\textbf{Student.} A superflow is a condensate in uniform motion. If I move along with it, it is at rest. Why should its velocity weaken the pairing, let alone set a limit to the current?

\textbf{Lecturer.} Because the crystal does not move along with you. Our first premise is that the electrons are in thermal equilibrium, at temperature $T$, in the rest frame of the lattice, while the pairs are held at a given momentum. We shall find the excitation energies in that frame, put them into the equations for the gap and for the current, and solve both near the transition.

\textbf{Student.} Then state the other premises before you use them.

\textbf{Lecturer.} Second, the electrons form a clean three-dimensional gas with a parabolic band, mass $m$, density $n$ and charge $-e$, where $e>0$. Third, a spin-singlet attraction of constant strength $g$ acts in an energy shell of half-width $\epsilon_c$ about the Fermi surface, and we treat it in BCS mean-field theory. Fourth, the coupling is weak: we work in the limit $k_BT_c\ll\epsilon_c\ll E_F$, where $E_F$ is the Fermi energy and $T_c$ is the transition temperature without flow. Fifth, the gap $\Delta$ and the flow velocity $\mathbf v_s$ are uniform, and the magnetic field of the current is left out.

By the fourth premise a momentum sum near the Fermi surface, in a volume $V$, becomes an integral over the energy $\xi$ measured from that surface and an average over directions:
\begin{equation}
\frac1V\sum_{\mathbf p}\to N_0\int d\xi\,\langle\cdots\rangle,\qquad
\langle\cdots\rangle=\frac12\int_{-1}^{1}du\,(\cdots).
\end{equation}
Here $u=\cos\theta$, and $\theta$ is the angle between $\mathbf p$ and $\mathbf v_s$, so that $\langle u^2\rangle=1/3$ and $\langle u^4\rangle=1/5$. With $p_F$ the Fermi momentum, the density of states for one spin and the electron density are
\begin{equation}
N_0=\frac{mp_F}{2\pi^2\hbar^3},\qquad
n=\frac{p_F^3}{3\pi^2\hbar^3}=\frac{2N_0p_F^2}{3m}.
\label{eq:dos}
\end{equation}

\textbf{Student.} Nothing there moves yet. Where does the flow enter?

\textbf{Lecturer.} In the choice of partners. We pair $(\mathbf p+m\mathbf v_s,\uparrow)$ with $(-\mathbf p+m\mathbf v_s,\downarrow)$, so that each pair has momentum $2m\mathbf v_s$. Measured from the chemical potential $\mu$, the two energies are
\begin{equation}
\frac{(\pm\mathbf p+m\mathbf v_s)^2}{2m}-\mu=\xi\pm w,\qquad
\xi=\frac{p^2}{2m}+\frac{mv_s^2}{2}-\mu,\qquad w=\mathbf p\cdot\mathbf v_s .
\end{equation}
The attraction acts for $|\xi|<\epsilon_c$, and $p_F$ is the value of $p$ at which $\xi=0$. Let $b_{\mathbf p}=c_{-\mathbf p+m\mathbf v_s,\downarrow}\,c_{\mathbf p+m\mathbf v_s,\uparrow}$ annihilate a pair. The interaction is $-(g/V)\sum_{\mathbf p,\mathbf p'}b^\dagger_{\mathbf p}b_{\mathbf p'}$, and its mean-field form is $-\Delta\sum_{\mathbf p}(b_{\mathbf p}+b^\dagger_{\mathbf p})$ plus a constant, with
\begin{equation}
\Delta=\frac gV\sum_{\mathbf p}\overline{b_{\mathbf p}} .
\label{eq:self}
\end{equation}
The bar denotes the thermal average, and we choose the phase so that $\Delta\ge0$. Now collect the operators in the column $\Psi_{\mathbf p}$ with components $\Psi_1=c_{\mathbf p+m\mathbf v_s,\uparrow}$ and $\Psi_2=c^\dagger_{-\mathbf p+m\mathbf v_s,\downarrow}$. Reordering the spin-down operators reverses the sign of their energy. Up to a constant the Hamiltonian is then $\sum_{\mathbf p}\Psi^\dagger_{\mathbf p}\mathcal H\Psi_{\mathbf p}$, with
\begin{equation}
\mathcal H=w\,\mathbf 1+\mathcal K,\qquad
\mathcal K=\begin{pmatrix}\xi&-\Delta\\-\Delta&-\xi\end{pmatrix}.
\end{equation}
The matrix $\mathcal K$ is traceless and its square is $E^2\mathbf 1$, where $E=\sqrt{\xi^2+\Delta^2}$. The eigenvalues of $\mathcal H$ are therefore $w\pm E$. Filling the upper level creates an excitation with label $\mathbf p$ and energy $E+w$. Emptying the lower one creates an excitation with label $-\mathbf p$ and energy $E-w$. Near the Fermi surface we set $p=p_F$ in $w$, and both statements read
\begin{equation}
E_{\mathbf p}=E+p_Fv_s\cos\theta .
\label{eq:doppler}
\end{equation}
This is the Doppler shift. I shall write $s=p_Fv_s$ for its amplitude, so that $w=su$.

\textbf{Student.} But $w$ multiplies the unit matrix. At given $\Delta$ it leaves the eigenvectors alone, so the pairing looks just as it did at rest.

\textbf{Lecturer.} The eigenvectors are unchanged, but their occupations are not. With the Fermi function $f(\epsilon)=1/(e^{\epsilon/k_BT}+1)$, the thermal averages of a quadratic Hamiltonian are $\overline{\Psi_a^\dagger\Psi_b}=[f(\mathcal H)]_{ba}$. The projectors on the two eigenvectors are $(\mathbf 1\pm\mathcal K/E)/2$. Weight them with $f(w\pm E)$ and use $f(-\epsilon)=1-f(\epsilon)$. The result is
\begin{equation}
f(\mathcal H)=\frac{1+M}{2}\,\mathbf 1-\frac{P}{2E}\,\mathcal K ,
\end{equation}
where
\begin{equation}
P=1-f(E+w)-f(E-w),\qquad M=f(E+w)-f(E-w).
\end{equation}
The off-diagonal element is the pair amplitude. The first diagonal element is the occupation $n_\uparrow$ of the spin-up partner, and the second is $1-n_\downarrow$. Hence
\begin{equation}
\overline{b_{\mathbf p}}=\frac{\Delta P}{2E},\qquad
n_\uparrow-n_\downarrow=M,\qquad
n_\uparrow+n_\downarrow=1-\frac{\xi P}{E}.
\label{eq:occ}
\end{equation}
Insert the first of these in \eqref{eq:self} and divide by $gN_0\Delta$. A solution with $\Delta>0$ must satisfy
\begin{equation}
\frac1{gN_0}=\int_{-\epsilon_c}^{\epsilon_c}d\xi\,\left\langle\frac{P}{2E}\right\rangle .
\label{eq:gap}
\end{equation}

\textbf{Student.} Two objections. You hid $mv_s^2/2$ in $\xi$, which could change the density. And one partner's energy goes up by as much as the other's goes down, so the shifts should cancel in $P$.

\textbf{Lecturer.} For the first, look at the last relation in \eqref{eq:occ}. It differs from the occupation of a filled Fermi sphere, which is $2$ for $\xi<0$ and $0$ for $\xi>0$, by a function odd in $\xi$. With a constant density of states that difference integrates to zero. So \eqref{eq:dos} still holds, and $p_F$ is fixed by $n$.

For the second, the shifts cancel at first order but not at second:
\begin{equation}
P=1-2f(E)-w^2f''(E)+\dots,\qquad
f''=\frac{f(1-f)(1-2f)}{(k_BT)^2}.
\end{equation}
For $E>0$ we have $f<1/2$ and hence $f''>0$. The lowered level gains more occupation than the raised level loses. This reduces $P$, and with it the pair amplitude at given $\Delta$.

\textbf{Student.} And the current? If each pair moves at $v_s$, I would write $nev_s$ and be done.

\textbf{Lecturer.} That is one of two terms. The partners have velocities $\mathbf v_s\pm\mathbf p/m$, so together they contribute $\mathbf v_s(n_\uparrow+n_\downarrow)+(\mathbf p/m)(n_\uparrow-n_\downarrow)$ to the particle flux. Let $j$ be $e$ times the flux density along $\mathbf v_s$; since the charge is $-e$, the electric current points the opposite way. Summing over $\mathbf p$ with \eqref{eq:occ} gives
\begin{equation}
j=nev_s+\frac{eN_0p_F}{m}\int_{-\infty}^{\infty}d\xi\,\langle uM\rangle\equiv n_sev_s .
\label{eq:current}
\end{equation}
The limits could be extended to infinity because $M$ falls exponentially with $|\xi|$. The last equality defines the superfluid density $n_s$, which may depend on $v_s$. Since $f$ is a decreasing function, $uM$ is negative for $u\neq0$ and $v_s>0$: the excitations carry a backflow.

\textbf{Student.} Set $\Delta=0$, then. A normal metal in equilibrium with its lattice should carry no current, yet your first term is still there.

\textbf{Lecturer.} The backflow cancels it. At $\Delta=0$ we have $E=|\xi|$, and the integral is elementary:
\begin{equation}
\int_{-\infty}^{\infty}M\,d\xi
=2k_BT\ln\frac{1+e^{-w/k_BT}}{1+e^{w/k_BT}}=-2w .
\end{equation}
The second term of \eqref{eq:current} becomes $-2eN_0p_F^2v_s/(3m)$, which is $-nev_s$ by \eqref{eq:dos}. We may therefore drop the first term of \eqref{eq:current} if we replace $M$ by $M-M|_{\Delta=0}$ in the second.

\textbf{Student.} Now you will expand in $\Delta$. I distrust that, because $\sqrt{\xi^2+\Delta^2}$ has no expansion in $\Delta^2$ at $\xi=0$.

\textbf{Lecturer.} We first remove the square root from $P/E$ and $M$. The partial-fraction series of the hyperbolic tangent gives, for real $\epsilon$,
\begin{equation}
f(\epsilon)=\frac12-2k_BT\sum_{l=0}^{\infty}\mathrm{Re}\,\frac1{\epsilon\mp i\omega_l},\qquad
\omega_l=(2l+1)\pi k_BT ,
\end{equation}
with either sign. Take the upper sign for $f(E+w)$ and the lower for $f(E-w)$, and define $z_l=\omega_l+iw$. The two denominators are then $E-iz_l$ and $E+iz_l$, whose product is $E^2+z_l^2$. Adding and subtracting the fractions yields
\begin{equation}
\begin{aligned}
\frac{P}{2E}&=2k_BT\sum_l\mathrm{Re}\,\frac1{\xi^2+\Delta^2+z_l^2},\\
M&=4k_BT\sum_l\mathrm{Im}\,\frac{z_l}{\xi^2+\Delta^2+z_l^2}.
\end{aligned}
\label{eq:sums}
\end{equation}
The gap now enters through $\Delta^2$, and the flow through the replacement of $\omega_l$ by $\omega_l+iw$.

\textbf{Student.} The gap equation still contains $g$ and $\epsilon_c$, and I know neither.

\textbf{Lecturer.} We trade them for $T_c$. Call $I(T)$ the right side of \eqref{eq:gap} at $\Delta=0$ and $v_s=0$. Integrating by parts, for $\epsilon_c\gg k_BT$,
\begin{equation}
I(T)=\int_0^{\epsilon_c}\frac{d\xi}{\xi}\tanh\frac{\xi}{2k_BT}
=\ln\frac{\epsilon_c}{2k_BT}-\int_0^\infty\frac{\ln\eta}{\cosh^2\eta}\,d\eta .
\end{equation}
The last integral is a constant. By the definition of $T_c$ we have $1/(gN_0)=I(T_c)$, so $1/(gN_0)-I(T)=\ln t$, with $t=T/T_c$. Subtract $I(T)$ from both sides of \eqref{eq:gap} and use \eqref{eq:sums}. The subtracted integral converges without the cutoff, and we integrate term by term with
\begin{equation}
\int_{-\infty}^{\infty}\frac{d\xi}{\xi^2+a^2}=\frac{\pi}{a},\qquad \mathrm{Re}\,a>0 .
\end{equation}
This gives
\begin{equation}
\ln\frac1t=2\pi k_BT\sum_l\left[\frac1{\omega_l}
-\left\langle\mathrm{Re}\,\frac1{\sqrt{z_l^2+\Delta^2}}\right\rangle\right].
\label{eq:gapsum}
\end{equation}
The root is the one with positive real part. It is well defined, because $z_l^2+\Delta^2$ has imaginary part $2\omega_lw$ and is positive when that vanishes.

Treat the current in the same way, using $M-M|_{\Delta=0}$. The subtracted piece integrates to $\mathrm{Im}(\pi z_l/z_l)=0$ in each term. With $N_0p_F/m=3n/(2p_F)$ from \eqref{eq:dos}, what remains is
\begin{equation}
\frac{n_s}{n}=\frac{6\pi k_BT}{s}\sum_l
\left\langle u\,\mathrm{Im}\,\frac{z_l}{\sqrt{z_l^2+\Delta^2}}\right\rangle .
\label{eq:nssum}
\end{equation}

\textbf{Student.} Wait. A moment ago the integral of $M|_{\Delta=0}$ was $-2w$. Now it is zero term by term. Both cannot be right.

\textbf{Lecturer.} For $M$ by itself the sum and the integral cannot be interchanged. Put $\rho^2=\xi^2+\omega_l^2$. At large $\rho$ the terms of $M$ behave as $w(\xi^2-\omega_l^2)/\rho^4$, which falls as $\rho^{-2}$ and is not absolutely summable over the plane of $\xi$ and $\omega_l$. The terms of $M-M|_{\Delta=0}$ fall at least as fast as $\rho^{-3}$, and so do those of the subtracted gap equation. These converge absolutely, and Fubini's theorem permits the interchange. That is why we subtracted first, using the value $-2w$ obtained without any series.

\textbf{Student.} Then expand. What is the small parameter?

\textbf{Lecturer.} Factorize
\begin{equation}
z_l^2+\Delta^2=\omega_l^2\left[1+\frac{i(w+\Delta)}{\omega_l}\right]
\left[1+\frac{i(w-\Delta)}{\omega_l}\right].
\end{equation}
The binomial series for the inverse square roots of both brackets converge, for every $l$ and every direction, provided that
\begin{equation}
\Delta+s<\pi k_BT .
\label{eq:conv}
\end{equation}
We follow the solution that grows continuously from $\Delta=0$, $v_s=0$ at $T_c$, so this holds close enough to $T_c$. Dropping the index $l$, we have
\begin{equation}
\frac1{\sqrt{z^2+\Delta^2}}=\frac1z-\frac{\Delta^2}{2z^3}+\frac{3\Delta^4}{8z^5}-\dots,
\end{equation}
and the current needs $z$ times this series. Through order $\omega^{-5}$ the required parts are
\begin{equation}
\begin{aligned}
\mathrm{Re}\,z^{-1}&=\frac1\omega-\frac{w^2}{\omega^3}+\frac{w^4}{\omega^5},&
\mathrm{Re}\,z^{-3}&=\frac1{\omega^3}-\frac{6w^2}{\omega^5},&
\mathrm{Re}\,z^{-5}&=\frac1{\omega^5},\\
\mathrm{Im}\,z^{-2}&=-\frac{2w}{\omega^3}+\frac{4w^3}{\omega^5},&
\mathrm{Im}\,z^{-4}&=-\frac{4w}{\omega^5}.
\end{aligned}
\end{equation}
Put $w=su$ and average over directions. To the same order,
\begin{equation}
\begin{aligned}
\left\langle\mathrm{Re}\,\frac1{\sqrt{z^2+\Delta^2}}\right\rangle
&=\frac1\omega-\frac{\Delta^2/2+s^2/3}{\omega^3}
+\frac{3\Delta^4/8+\Delta^2s^2+s^4/5}{\omega^5},\\
\left\langle u\,\mathrm{Im}\,\frac{z}{\sqrt{z^2+\Delta^2}}\right\rangle
&=\frac{\Delta^2s}{3\omega^3}-\frac{\Delta^4s/2+2\Delta^2s^3/5}{\omega^5}.
\end{aligned}
\end{equation}
The sums over $l$ run over odd integers. Removing the even terms from the series for Riemann's $\zeta(r)$ gives
\begin{equation}
c_r=\sum_{l=0}^\infty\frac1{(2l+1)^r}=(1-2^{-r})\zeta(r),\qquad
c_3=\frac78\zeta(3),\qquad c_5=\frac{31}{32}\zeta(5).
\end{equation}
In the variables $x=(\Delta/\pi k_BT)^2$ and $y=(s/\pi k_BT)^2$, equations \eqref{eq:gapsum} and \eqref{eq:nssum} become
\begin{equation}
\ln\frac1t=c_3\left(x+\frac23y\right)
-c_5\left(\frac34x^2+2xy+\frac25y^2\right)+\dots,
\label{eq:gapxy}
\end{equation}
\begin{equation}
\frac{n_s}{n}=2x\left[c_3-c_5\left(\frac32x+\frac65y\right)+\dots\right].
\label{eq:nsxy}
\end{equation}

\textbf{Student.} I suspect you will keep $y$ in the first equation and drop it from the second. Is that consistent?

\textbf{Lecturer.} Count powers of $1-t$. Both $x$ and $y$ are non-negative, so \eqref{eq:gapxy} makes each at most of order $1-t$. In \eqref{eq:nsxy} the term in $y$ is multiplied by $x$, and it is therefore of second order, like the $c_5$ terms of \eqref{eq:gapxy}. At first order we drop them all, replace $\ln(1/t)$ by $1-t$, and replace $T$ by $T_c$ in $x$ and $y$. The gap equation gives
\begin{equation}
\Delta^2=\frac{8\pi^2(k_BT_c)^2}{7\zeta(3)}(1-t)-\frac23(p_Fv_s)^2 .
\label{eq:delta}
\end{equation}
At fixed velocity the gap thus goes to zero at a suppressed transition temperature $T^*$, given by
\begin{equation}
\frac{T^*}{T_c}=1-\frac{7\zeta(3)(p_Fv_s)^2}{12\pi^2(k_BT_c)^2}.
\label{eq:tstar}
\end{equation}
The superfluid density is $2nc_3x=7\zeta(3)n\Delta^2/(4\pi^2k_B^2T_c^2)$. Inserting \eqref{eq:delta},
\begin{equation}
n_s=2n\left[1-t-\frac{7\zeta(3)(p_Fv_s)^2}{12\pi^2(k_BT_c)^2}\right]
=2n\,\frac{T^*-T}{T_c}.
\label{eq:ns}
\end{equation}
At this order the flow lowers $n_s$ through the gap, by the same amount as a warming by $T_c-T^*$ would.

\textbf{Student.} So a faster flow carries more current per superfluid electron, but has fewer of them.

\textbf{Lecturer.} And the product has a maximum, which we define to be the depairing current density $j_c$. Abbreviate $A=7\zeta(3)p_F^2/(12\pi^2k_B^2T_c^2)$. Then
\begin{equation}
j=2ne\left[(1-t)v_s-Av_s^3\right],\qquad
\frac{dj}{dv_s}=2ne\left[1-t-3Av_s^2\right].
\end{equation}
The derivative vanishes at $v_s=v_c$, where $Av_c^2=(1-t)/3$. The second derivative, $-12neAv_s$, is negative there, so this is the maximum. Written out,
\begin{equation}
p_Fv_c=2\pi k_BT_c\sqrt{\frac{1-t}{7\zeta(3)}} .
\label{eq:vc}
\end{equation}
At this velocity the bracket in \eqref{eq:ns} equals $\frac23(1-t)$, so $n_s=\frac43n(1-t)$, two thirds of its value at rest. Therefore
\begin{equation}
j_c=\frac43\,ne\,(1-t)\,v_c
=\frac{8\pi}{3\sqrt{7\zeta(3)}}\,\frac{ne\,k_BT_c}{p_F}\,(1-t)^{3/2}.
\label{eq:jc}
\end{equation}
The numerical coefficient is 2.89. One power of $1-t$ comes from the superfluid density and half a power from the velocity. Equations \eqref{eq:delta} to \eqref{eq:jc} hold under our five premises, to leading order in $1-t$.

\textbf{Student.} I expected depairing to begin when the Doppler shift reaches the gap, so that an excitation costs nothing. Is that the same velocity?

\textbf{Lecturer.} No. Combining \eqref{eq:delta} and \eqref{eq:vc} gives
\begin{equation}
\Delta^2=p_F^2\left(2v_c^2-\frac23v_s^2\right).
\end{equation}
By \eqref{eq:doppler} the lowest excitation energy is $\Delta-p_Fv_s$, reached at $\xi=0$ for a momentum opposite to the flow. At $v_s=v_c$ we have $\Delta=2p_Fv_c/\sqrt3$, so that energy is still positive. It vanishes at $v_s=\sqrt{6/5}\,v_c$, and $\Delta$ itself vanishes at $v_s=\sqrt3\,v_c$. The current peaks before either happens, because the thermal occupation of the shifted levels has already reduced the gap.

You can see in the figure that the current passes its maximum while the gap still lies above the Doppler amplitude; where those two cross the current is already falling, and it reaches zero together with the gap. The curves show $j/j_c$, $\Delta/\Delta_0$ and $p_Fv_s/\Delta_0$ against $v_s/v_c$ at fixed temperature, with $\Delta_0$ the gap at rest. They are drawn to leading order in $1-t$, where in these units they are the same at every temperature.

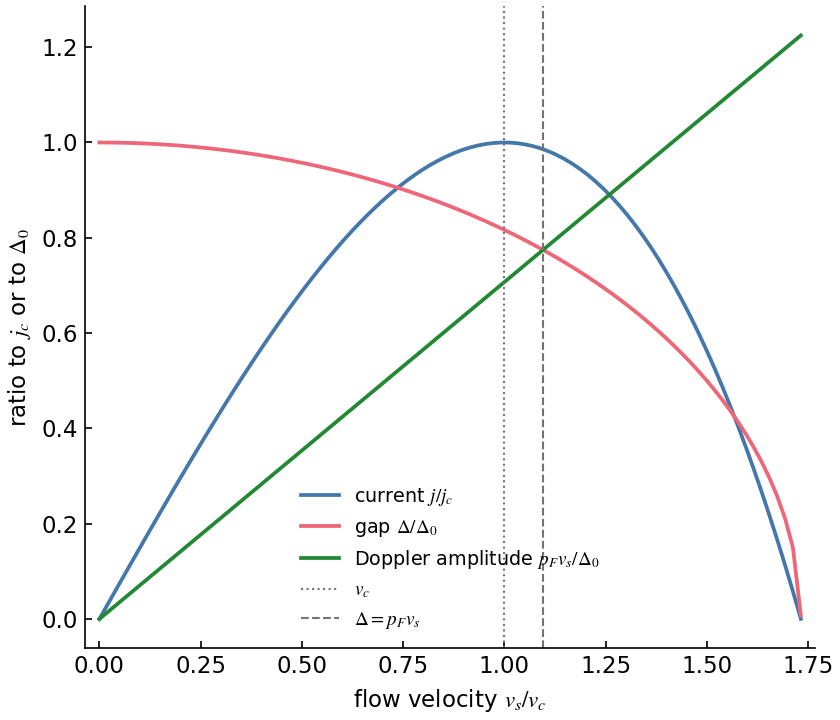

\textbf{Student.} Then $T^*$ is not the temperature at which a given current becomes too large to carry.

\textbf{Lecturer.} Correct: $T^*$ refers to a given velocity. For a given current $j$, the uniform solution exists as long as $j\le j_c(T)$. Write \eqref{eq:jc} as $j_c=j_0(1-t)^{3/2}$. The solution then ends at $1-t=(j/j_0)^{2/3}$, where $\Delta^2$ is still two thirds of its value without flow. At the velocity reached there, \eqref{eq:tstar} gives $T_c-T^*=(T_c-T)/3$.

\textbf{Student.} You threw away the $c_5$ terms. How much do they change $j_c$?

\textbf{Lecturer.} We can find the next order without locating the maximum again. A relative shift of the maximum of order $1-t$ changes the current at relative order $(1-t)^2$, since the leading expression is stationary there. Put $L=\ln(1/t)$ and write $j=(\pi ek_BT/p_F)\sqrt y\,n_s$. With the $c_3$ terms alone, the maximum lies at $y_0=L/(2c_3)$ and $x_0=2L/(3c_3)$, and its height is proportional to $TL^{3/2}$.

Now hold $y=y_0$ and restore the $c_5$ terms. Equation \eqref{eq:gapxy} raises $x$ by
\begin{equation}
\delta x=\frac{c_5}{c_3}\left(\frac34x_0^2+2x_0y_0+\frac25y_0^2\right),\qquad
\frac{\delta x}{x_0}=\frac{33}{20}\,\frac{c_5L}{c_3^2}.
\end{equation}
The bracket in \eqref{eq:nsxy} changes by the fraction $-\frac85c_5L/c_3^2$. The two together leave $c_5L/(20c_3^2)$. Finally, $L=(1-t)[1+\frac12(1-t)+\dots]$ gives $tL^{3/2}=(1-t)^{3/2}[1-\frac14(1-t)+\dots]$. Collecting these, the maximum current density is
\begin{equation}
j_{\max}=j_c\left[1-\kappa(1-t)+O\big((1-t)^2\big)\right],\qquad
\kappa=\frac14-\frac{c_5}{20c_3^2}=0.205.
\label{eq:corr}
\end{equation}

\textbf{Student.} Put numbers on it for a single-crystal zinc nanowire. But a wire has walls, and your gas had none.

\textbf{Lecturer.} We take a model of such a wire. Its parameters are assumed round values, so the results belong to the model and not to zinc. We assume smooth walls parallel to the flow. A specular reflection conserves the momentum along the axis and so leaves the Doppler shift unchanged. We also treat the transverse motion as continuous, which gives the wire the bulk density of states \eqref{eq:dos}.

Assume a clean, weakly coupled metal with $n=100$~nm$^{-3}$, $T_c=1$~K and the free-electron mass. Let the wire be a cylinder of radius $R=50$~nm, held at $T=0.99$~K, so that $1-t=0.010$. From \eqref{eq:dos}, $p_F/\hbar=14.4$~nm$^{-1}$ and $E_F=p_F^2/2m=7.86$~eV, while $k_BT_c=0.0862$~meV.

Equation \eqref{eq:vc} gives a Doppler amplitude $p_Fv_c=0.0187$~meV and a velocity $v_c=1.97$~m/s. By \eqref{eq:delta} the gap falls from 0.0264~meV at rest to 0.0216~meV at that velocity. The ratio $(\Delta+s)/(\pi k_BT)$ is then 0.150, so the condition \eqref{eq:conv} is met. By \eqref{eq:tstar} the transition temperature at this velocity lies 3.33~mK below $T_c$. The superfluid fraction is $n_s/n=0.0133$, and \eqref{eq:jc} gives $j_c=42.2$~kA/cm$^2$.

\textbf{Student.} That current makes a magnetic field, which your fifth premise left out. Is the flow still uniform across the wire?

\textbf{Lecturer.} We can compute the variation to first order in the field. For a uniform current, Amp\`ere's law gives $B=\mu_0j_cr/2$ at distance $r$ from the axis. London's relation $m\nabla\times\mathbf v_s=e\mathbf B$ then gives $|dv_s/dr|=eB/m$. Integrating from the axis to the surface,
\begin{equation}
\frac{\delta v_s}{v_c}=\frac{\mu_0e\,j_cR^2}{4mv_c},
\end{equation}
which is 3.0 percent for this wire. With the flow taken as uniform, the depairing current of the model wire is $I_c=\pi R^2j_c=3.313~\mu$A. The next order, equation \eqref{eq:corr}, lowers it by 0.20 percent, to $3.307~\mu$A.